When electron–hole pairs in a semiconductor reach equilibrium, some are bound as excitons and the rest are free. It is tempting to expect the changeover where the thermal energy $k_BT$ equals the binding energy $Ry^*$, here 5.43 meV. The figure tests that guess with a Saha balance for a bulk model semiconductor, treating the pairs as ideal gases and keeping only the 1s exciton level.

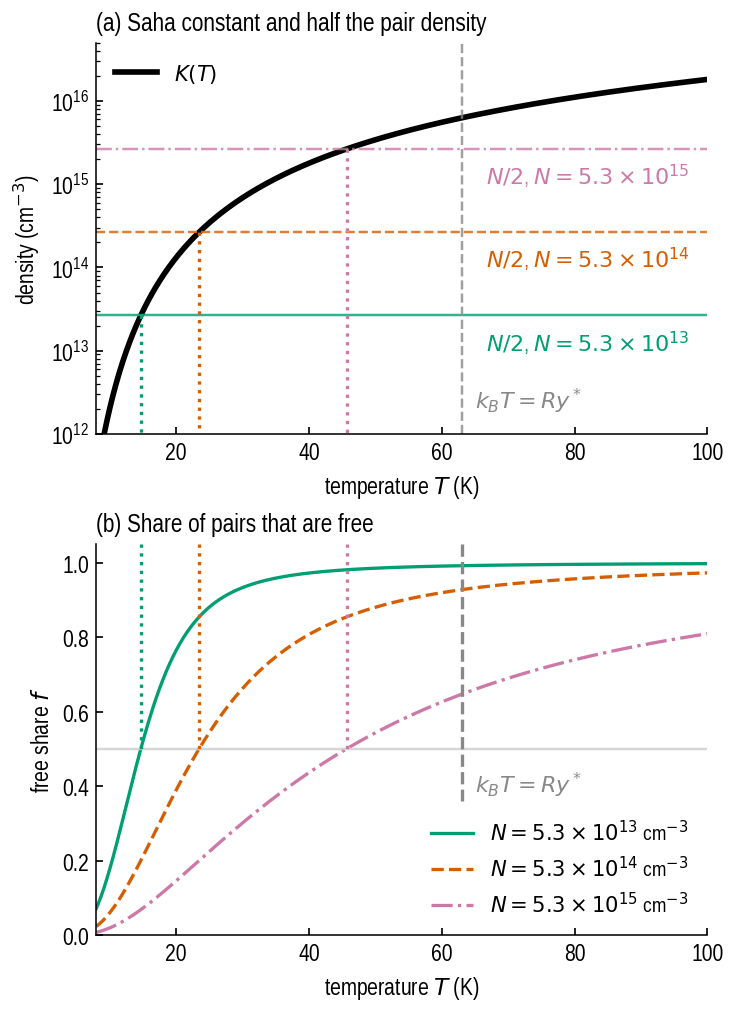

**1. Start with the crossings in panel (a).** The balance is $n^2/n_x = K(T)$, with $n$ the density of free pairs, $n_x$ that of excitons, and $N = n + n_x$ held fixed. If half the pairs are free, $n = n_x = N/2$, so $K = N/2$. That is why the horizontal lines sit at half the pair density. Follow a dotted line from its crossing down into panel (b): it lands on the curve of the same colour at $f = 0.5$, where $f = n/N$.

**2. Use one colour's dotted line on another colour's curve.** The orange dotted line cuts the teal curve at about 0.85. The pink dotted line cuts the orange curve at the same height. This is no accident. The balance can be written

$$\frac{K}{N} = \frac{f^2}{1-f},$$

so $f$ depends on temperature and density only through $K/N$. At the orange crossing, $K$ is half the orange density and therefore five times the teal one. Setting $K/N = 5$ gives $f = 0.854$. The three curves are one function of $K/N$, spread differently along the temperature axis.

**3. Compare with the grey line.** All three crossings lie to the left of $k_BT = Ry^*$, at 63 K. On that line even the pink curve has reached about 0.65. Binding saves energy, but a dilute free pair has many more states available to it, and this entropy favours ionisation well before $k_BT$ reaches $Ry^*$.

What density would put half-ionisation exactly on the grey line? The black curve meets it at about $6.3\times10^{15}$ cm$^{-3}$, so $N$ would have to be twice that, $1.26\times10^{16}$ cm$^{-3}$. With an exciton radius $a^*$ of 110 Å, $Na^{*3} \approx 0.017$. This falls in the Mott range, roughly 0.01 to 0.02, where screening undermines the very idea of separate bound excitons. The intuitive criterion is met only where the model can no longer be trusted. The pink density, with $Na^{*3} \approx 0.007$, is already close enough to call for caution.

**4. Get the binding energy from two crossings.** From the teal crossing to the orange one, $K$ rises tenfold. The computed temperatures are 14.7 and 23.5 K. A plain Arrhenius estimate gives

$$\frac{\ln 10}{1/14.7 - 1/23.5} \approx 90\ \text{K},$$

or about 7.8 meV, which is far too large. The error lies in treating the whole rise as a Boltzmann factor. In fact

$$K \propto T^{3/2}\,e^{-Ry^*/k_BT},$$

and the power of $T$ contributes $1.5\ln(23.5/14.7) \approx 0.70$ to the logarithm. Remove it:

$$\frac{2.30 - 0.70}{0.0255} \approx 63\ \text{K}.$$

That recovers the position of the grey line. When $k_BT$ is not very small compared with the binding energy, the prefactor cannot be ignored.

**5. Read the widths last.** The pink curve in panel (b) climbs much more gently than the teal one, though both describe excitons with the same binding energy. Look back at panel (a): the black curve is steep at the teal crossing and much flatter at the pink one. A given change in $K/N$ therefore takes a wider temperature interval at high density. A broad changeover is not, by itself, evidence for a spread of binding energies; here a single level produces it.

For another figure of this kind, find the $K = N/2$ crossings first, then check $Na^{*3}$ before trusting the curves, and correct for the prefactor before turning a slope into an energy.

Timing: a run of the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
